\section*{Question}

I grow a polycrystalline diamond film in a microwave plasma. Assume that every grain is bounded by $\{100\}$ and $\{111\}$ facets, which advance along their normals at the speeds $V_{100}$ and $V_{111}$. My growth parameter is
\begin{equation}
a=\sqrt3\,\frac{V_{100}}{V_{111}}=2.5, \label{eq:a}
\end{equation}
and the film is 5000 nm thick. The nuclei start with random orientations. Which crystal axis ends up along the film normal? I had guessed $\langle100\rangle$. I would like to see the axis derived for general $a$, preferably in two ways that check each other.

\section*{Answer}

For $1\le a\le3$ the selected fibre axis is, up to permutations and signs of the components,
\begin{equation}
\mathbf w=
\begin{cases}
(a,\;a,\;3-2a), & 1\le a\le \tfrac32,\\[2pt]
(a,\;3-a,\;0), & \tfrac32\le a\le 3 .
\end{cases} \label{eq:result}
\end{equation}
It runs from $\langle111\rangle$ at $a=1$ through $\langle110\rangle$ at $a=\frac32$ to $\langle100\rangle$ at $a=3$. Your value gives $\langle510\rangle$, which is tilted from $\langle100\rangle$ by 11.3$^\circ$.

The plot below shows the angles between the selected fibre axis and the nearest $\langle100\rangle$, $\langle110\rangle$ and $\langle111\rangle$ axes as $a$ varies. Each curve reaches zero only at the one value of $a$ where that axis itself is selected. At your $a=2.5$, marked by the vertical line, $\langle100\rangle$ is the closest of the three, but its angle is not yet zero.

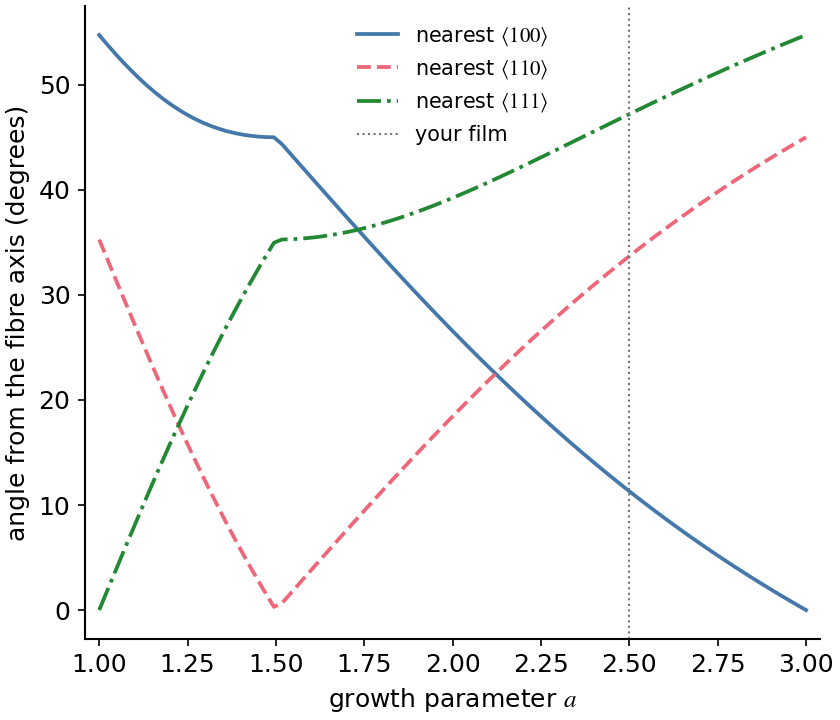

\subsection*{The growing crystal}

Put the nucleus at the origin and the coordinate axes along the cube axes of the crystal. The six $\{100\}$ facets share one constant speed, and so do the eight $\{111\}$ facets. After a time $t$ a freely growing crystal fills the points $\mathbf r=(x_1,x_2,x_3)$ with
\begin{equation}
|x_i|\le V_{100}t,\qquad
\frac{|x_1|+|x_2|+|x_3|}{\sqrt3}\le V_{111}t .
\end{equation}
The second condition collects all eight $\{111\}$ planes, because the strictest choice of signs turns each coordinate into its absolute value.

Scale the lengths by $\mathbf r=(V_{100}t/a)\,\mathbf q$. From \eqref{eq:a}, $\sqrt3\,V_{111}=3V_{100}/a$, so the crystal becomes the fixed body
\begin{equation}
|q_i|\le a,\qquad |q_1|+|q_2|+|q_3|\le 3 . \label{eq:body}
\end{equation}
At $a=1$ the $\{111\}$ planes touch the corners of the cube. At $a=3$ the $\{100\}$ planes touch the corners of the octahedron. Between these values both families of facets are present.

\subsection*{Why the fastest-rising orientation is selected}

Let the unit vector $\mathbf n$, written in crystal coordinates, point along the film normal. It describes the orientation of a grain. The top of the free crystal rises at the speed
\begin{equation}
V(\mathbf n)=\frac1t\max_{\mathbf r}\,\mathbf n\cdot\mathbf r
=\frac{V_{100}}{a}\max_{\mathbf q}\,\mathbf n\cdot\mathbf q , \label{eq:V}
\end{equation}
where the maximum runs over the crystal. Call the largest value of $V(\mathbf n)$ over all orientations $V_{\max}$.

In a grain with $V(\mathbf n)=V_{\max}$, the topmost point $\mathbf r$ lies straight above the nucleus. To see this, turn the crystal so that $\mathbf r$ itself points along the film normal. The top then rises at a speed of at least $|\mathbf r|/t$, and $|\mathbf r|/t\ge\mathbf n\cdot\mathbf r/t=V_{\max}$. No speed exceeds $V_{\max}$, so $|\mathbf r|=\mathbf n\cdot\mathbf r$, and $\mathbf r$ is parallel to $\mathbf n$.

Now let the grains compete, under three premises:
\begin{itemize}
\item All nuclei start at $t=0$ on a flat substrate.
\item Each point of the film belongs to the grain whose free growth would reach it first.
\item Every point of the substrate lies within a distance $D$ of a nucleus that has the fastest orientation.
\end{itemize}

Consider a point at height $z$. Some fastest grain has its nucleus within a lateral distance $D$ of it. The displacement from that nucleus to the point is a vertical part of length $z$ plus a lateral part of length at most $D$. The crystal covers the vertical part after the time $z/V_{\max}$. It covers the lateral part after at most $D/\rho$, with $\rho=\min(V_{100},V_{111})$, because by then every facet plane is at least $D$ away from the nucleus.

The two times may be added. If $\mathbf r_1$ satisfies all facet conditions at $t_1$ and $\mathbf r_2$ satisfies them at $t_2$, adding the conditions shows that $\mathbf r_1+\mathbf r_2$ satisfies them at $t_1+t_2$. The fastest grain therefore reaches the point no later than $z/V_{\max}+D/\rho$. A grain of orientation $\mathbf n$ cannot reach the height $z$ before $z/V(\mathbf n)$. It loses every point with
\begin{equation}
z\left(\frac1{V(\mathbf n)}-\frac1{V_{\max}}\right)>\frac D\rho . \label{eq:loss}
\end{equation}
If $V(\mathbf n)<V_{\max}$, the left side grows without bound as $z$ increases, so the grain is buried at a finite height. The fibre axis is thus the direction $\mathbf n$ that maximises $V(\mathbf n)$. What remains is to find that direction.

\subsection*{First derivation: the farthest corner}

This route works with positions in the crystal. For any unit vector, $\mathbf n\cdot\mathbf q\le|\mathbf q|$, with equality for nonzero $\mathbf q$ when $\mathbf n$ is parallel to $\mathbf q$. The largest rise speed therefore belongs to the point farthest from the nucleus, and the fibre axis is the line from the nucleus to that point.

By reflection symmetry, take all $q_i\ge0$. The task is to maximise
\begin{equation}
|\mathbf q|^2=q_1^2+q_2^2+q_3^2,\qquad 0\le q_i\le a,\quad q_1+q_2+q_3\le3 .
\end{equation}
The region is closed and bounded, so a maximum exists. Take $1<a<3$ first.

\textbf{Step 1: the sum equals 3.} Suppose that the sum were below 3. The three coordinates could not all equal $a$, because $3a>3$. One coordinate could then be raised slightly without breaking a condition, and $|\mathbf q|^2$ would grow. At the maximum the sum is therefore 3, which means that the farthest point lies on a $\{111\}$ facet.

\textbf{Step 2: at most one coordinate lies strictly between 0 and $a$.} Suppose that two did, with $q_i\ge q_j$. Move a small amount $\varepsilon>0$ from $q_j$ to $q_i$. The sum stays the same, and
\begin{equation}
(q_i+\varepsilon)^2+(q_j-\varepsilon)^2-q_i^2-q_j^2
=2\varepsilon(q_i-q_j)+2\varepsilon^2>0 .
\end{equation}
The point would move farther out, so it was not the farthest.

\textbf{Step 3: fill the coordinates.} The total of 3 is now made of $k$ coordinates equal to $a$, one remainder $3-ka$ between 0 and $a$, and zeros elsewhere.
\begin{itemize}
\item $k=0$ would need a single coordinate equal to 3, which exceeds $a$.
\item $k=1$ gives $(a,3-a,0)$. The remainder fits when $3-a\le a$, that is, when $a\ge\frac32$.
\item $k=2$ gives $(a,a,3-2a)$. The remainder is non-negative when $a\le\frac32$, and it stays below $a$ because $a>1$.
\item $k=3$ would need $3a=3$, which contradicts $a>1$.
\end{itemize}
At $a=\frac32$ the two surviving cases coincide. At $a=1$ the body is the cube, whose farthest point is $(1,1,1)$. At $a=3$ it is the octahedron, whose farthest point is $(3,0,0)$. This is \eqref{eq:result} on the whole interval, and the farthest point is unique up to permutations and signs.

\subsection*{Second derivation: the rise speed of each orientation}

This route works with orientations. It bounds the rise speed of a grain by the speeds of its facets and does not search for a farthest point.

By cubic symmetry, label and orient the axes so that $n_1\ge n_2\ge n_3\ge0$. Such a vector can be built from facet normals with non-negative weights in two ways:
\begin{align}
\mathbf n&=(n_1-n_3)(1,0,0)+(n_2-n_3)(0,1,0)+n_3(1,1,1), \label{eq:A}\\
\mathbf n&=(n_1-n_2)(1,0,0)+\frac{n_2+n_3}2(1,1,1)+\frac{n_2-n_3}2(1,1,-1). \label{eq:B}
\end{align}

For every point $\mathbf q$ of the crystal, \eqref{eq:body} limits the product with $(1,0,0)$ or $(0,1,0)$ to $a$, and the product with $(1,1,\pm1)$ to 3. Because the weights are non-negative, these limits can be multiplied by the weights and added. The two decompositions give
\begin{align}
\mathbf n\cdot\mathbf q&\le a(n_1+n_2-2n_3)+3n_3=\mathbf w_A\cdot\mathbf n,
&\mathbf w_A&=(a,a,3-2a), \label{eq:boundA}\\
\mathbf n\cdot\mathbf q&\le a(n_1-n_2)+3n_2=\mathbf w_B\cdot\mathbf n,
&\mathbf w_B&=(a,3-a,0). \label{eq:boundB}
\end{align}
Both bounds hold for every $a$ in the interval. Their difference shows which is tighter:
\begin{equation}
\mathbf w_A\cdot\mathbf n-\mathbf w_B\cdot\mathbf n=(2a-3)(n_2-n_3).
\end{equation}
Bound \eqref{eq:boundA} is at least as tight for $a\le\frac32$, and bound \eqref{eq:boundB} for $a\ge\frac32$. Let $\mathbf w$ be $\mathbf w_A$ in the first range and $\mathbf w_B$ in the second.

The bound is attained if $\mathbf q=\mathbf w$ is itself a point of the crystal. Its components add up to 3. They lie between 0 and $a$, because $0\le3-2a\le a$ for $1\le a\le\frac32$, and $0\le3-a\le a$ for $\frac32\le a\le3$. Both conditions in \eqref{eq:body} are met, so
\begin{equation}
V(\mathbf n)=\frac{V_{100}}a\,\mathbf w\cdot\mathbf n
\qquad(n_1\ge n_2\ge n_3\ge0). \label{eq:speed}
\end{equation}

The Cauchy--Schwarz inequality gives $\mathbf w\cdot\mathbf n\le|\mathbf w|$ for a unit vector, with equality when $\mathbf n=\mathbf w/|\mathbf w|$. This direction is allowed, since the components of $\mathbf w$ are non-negative and in descending order. The fastest orientation has $\mathbf w$ along the film normal, which again gives \eqref{eq:result}. The top speed is
\begin{equation}
V_{\max}=\frac{V_{100}}a\,|\mathbf w| .
\end{equation}

This route also gives the speeds of the losing grains. With $\delta$ the angle between $\mathbf n$ and $\mathbf w$, \eqref{eq:speed} reads
\begin{equation}
V(\mathbf n)=V_{\max}\cos\delta . \label{eq:cos}
\end{equation}
Because both vectors have their components in descending order, $\mathbf w$ is a nearest member of its family to $\mathbf n$, and $\delta$ is the misorientation from the nearest fastest axis.

\subsection*{Your film}

For $a=2.5$ the second line of \eqref{eq:result} applies. It gives $\mathbf w=(2.5,\,0.500,\,0)$, which is parallel to $(5,1,0)$. The tilt $\theta$ from $\langle100\rangle$ follows from
\begin{equation}
\tan\theta=\frac{3-a}{a},\qquad
\frac{d\theta}{da}=-\frac{3}{a^2+(3-a)^2}. \label{eq:tilt}
\end{equation}
The tilt is 11.3$^\circ$, and near your value it changes at a rate of −26.4$^\circ$ per unit of $a$. A grain with $\langle100\rangle$ upright grows with a flat $\{100\}$ facet on top and rises at $V_{100}$. The corner of a $\langle510\rangle$ grain rises at 1.020 $V_{100}$, so your guess loses by a small margin.

The corner that points upward joins one $\{100\}$ facet and two $\{111\}$ facets. Their normals make angles of 11.3$^\circ$ and 47.2$^\circ$, respectively, with the film normal.

The small margin matters for the thickness. Here $V_{111}=0.693\,V_{100}$, so $\rho=V_{111}$. Inserting \eqref{eq:cos} into \eqref{eq:loss} shows that a grain with misorientation $\delta$ owns nothing above the height
\begin{equation}
z_\delta=\frac{D\,V_{\max}}{V_{111}\,(1/\cos\delta-1)} . \label{eq:ceiling}
\end{equation}
With an assumed $D=100$ nm, the model gives:

\begin{center}
\begin{tabular}{lccc}
Axis along the normal & $\delta$ (degrees) & $V(\mathbf n)/V_{100}$ & $z_\delta$ (nm)\\
\hline
$\langle510\rangle$ & 0 & 1.02 & no limit\\
$\langle100\rangle$ & 11.3 & 1 & 7433\\
$\langle110\rangle$ & 33.7 & 0.849 & 729\\
$\langle111\rangle$ & 47.2 & 0.693 & 312
\end{tabular}
\end{center}

In this model, upright $\langle110\rangle$ and $\langle111\rangle$ grains are buried well inside your 5000 nm film. The height limit for $\langle100\rangle$ grains exceeds the film thickness, so the argument does not exclude them from the surface. Setting $z_\delta$ equal to the film thickness shows that every grain at that height has its normal within 13.7$^\circ$ of a $\langle510\rangle$ axis.

For small $\delta$, $1/\cos\delta-1$ tends to $\delta^2/2$. In the limit of a thick film this bound on the texture width therefore falls as $1/\sqrt z$, and halving it takes four times the thickness.

\subsection*{What each route assumes}

\textbf{Both routes} use constant facet speeds, equal within each family and the same for all grains, and a crystal bounded by these two families. To turn the fastest orientation into the fibre axis, both use the three premises of the competition: simultaneous nucleation on a flat substrate, ownership by first arrival, and fastest nuclei within the distance $D$ of every substrate point.

\textbf{The first route} further assumes that the fastest rise can be read from the greatest distance, which follows from $\mathbf n\cdot\mathbf q\le|\mathbf q|$. It uses reflection symmetry to work in one octant. Its filling argument relies on the $\{111\}$ conditions fixing the plain sum of the coordinates, so that an amount moved from one coordinate to another leaves the sum unchanged.

\textbf{The second route} assumes the full cubic symmetry, so that the components of $\mathbf n$ can be put in descending order. It uses non-negative weights on facet normals, the Cauchy--Schwarz inequality, and the check that $\mathbf w$ belongs to the crystal.

The second route also shows what a further facet family would do. Extra facets add conditions, so \eqref{eq:boundA} and \eqref{eq:boundB} remain upper bounds, but the corner $\mathbf w$ may be cut off. For $\{110\}$ facets and $a\ge\frac32$, \eqref{eq:speed} with $\mathbf n=(1,1,0)/\sqrt2$ shows that the corner survives if
\begin{equation}
V_{110}\ge\frac{3}{\sqrt2\,a}\,V_{100} .
\end{equation}
For your film the threshold is 0.849 $V_{100}$. Slower $\{110\}$ facets would remove the $\langle510\rangle$ corner, and the axis would have to be found again with the added conditions.